# Linear and quadratic terms at the top of a valence band

Today's curves come from a two-term model of the fourfold valence-band top in a zincblende crystal, with the wave vector $k$ along [001]. One term has size $|C_k|k$, the other $|B|k^2$, where $C_k$ and $B$ are constants of the material. The shift common to all four states is removed, so $E$ is half the splitting between the upper and lower branches. I want to know when I may drop one term.

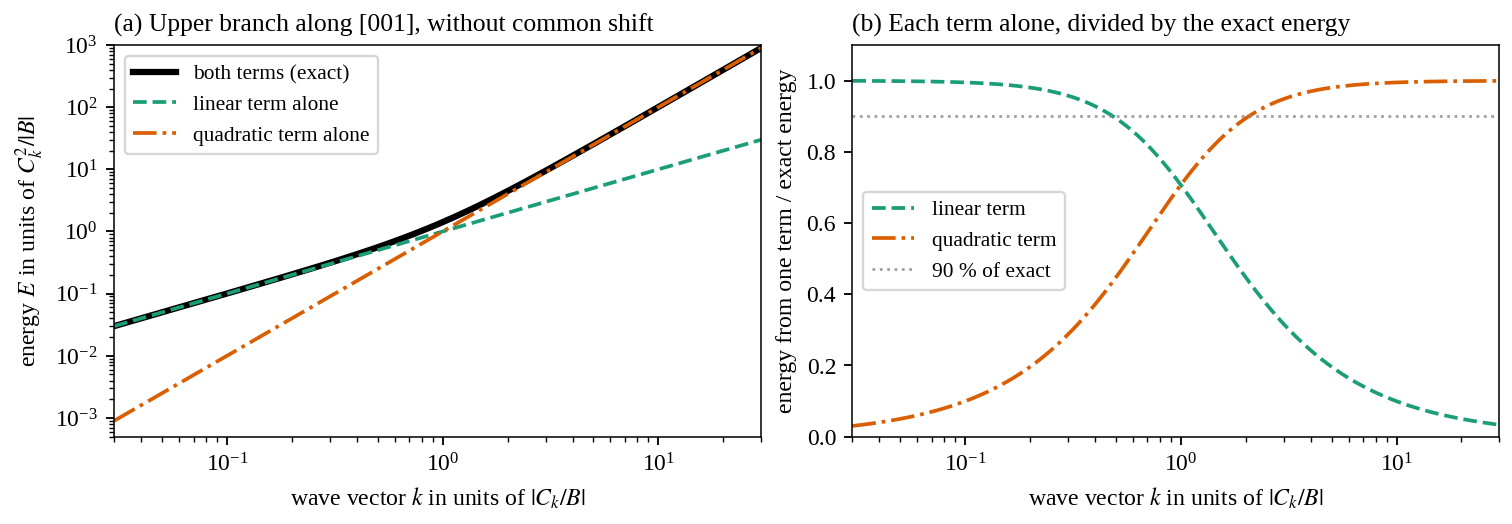

In (b), teal and orange cross at $k=1$, where the two terms are equally large. I read the height of that crossing, and it isn't one half. The two fractions add up to clearly more than 1.

**Idea:** the terms combine like the perpendicular sides of a right triangle. The quadratic term moves the states with angular momentum $m=\pm3/2$ (along z, in units of $\hbar$) one way and those with $m=\pm1/2$ the other way. The linear term doesn't move either group by itself; it mixes one with the other. For each mixed pair that gives the matrix

$$\begin{pmatrix} Bk^2 & C_kk\\ C_kk & -Bk^2\end{pmatrix},\qquad E=\sqrt{(C_kk)^2+(Bk^2)^2}.$$

If so, the *squares* of the two fractions must add up to 1, and not only at the crossing.

**Test:** I follow the dotted line to where teal cuts it, then go straight down to orange: about 0.44.

$$0.90^2+0.44^2=0.81+0.19=1.00$$

It works. Doubling the square of the crossing height gives 1 as well, within my reading.

**What this does to the scale:** at $k=0.1$ in (a), orange lies a full decade below teal. I'd have budgeted a 10% correction for a term one tenth as large. But

$$\sqrt{1+0.1^2}\approx1.005,$$

so it changes the splitting by only 0.5%. The same sum holds at $k=10$ with the roles exchanged: there the linear term is the small one, and it too is worth 0.5%.

The reason differs at the two ends. At small $k$, the linear term mixes the two groups half and half, and the opposite quadratic shifts average out. At large $k$, the groups are already far apart, and a weak mixing barely moves them.

**Range to remember:** the dotted line is cut twice, by teal on the left and by orange on the right. Between the cuts $k$ grows by only a factor of about 4, and that is the only stretch where neither term alone reaches 90% of the splitting. To the left I keep the linear term, to the right the quadratic one. For a real crystal, I first need $|C_k/B|$ to turn this axis into Å⁻¹.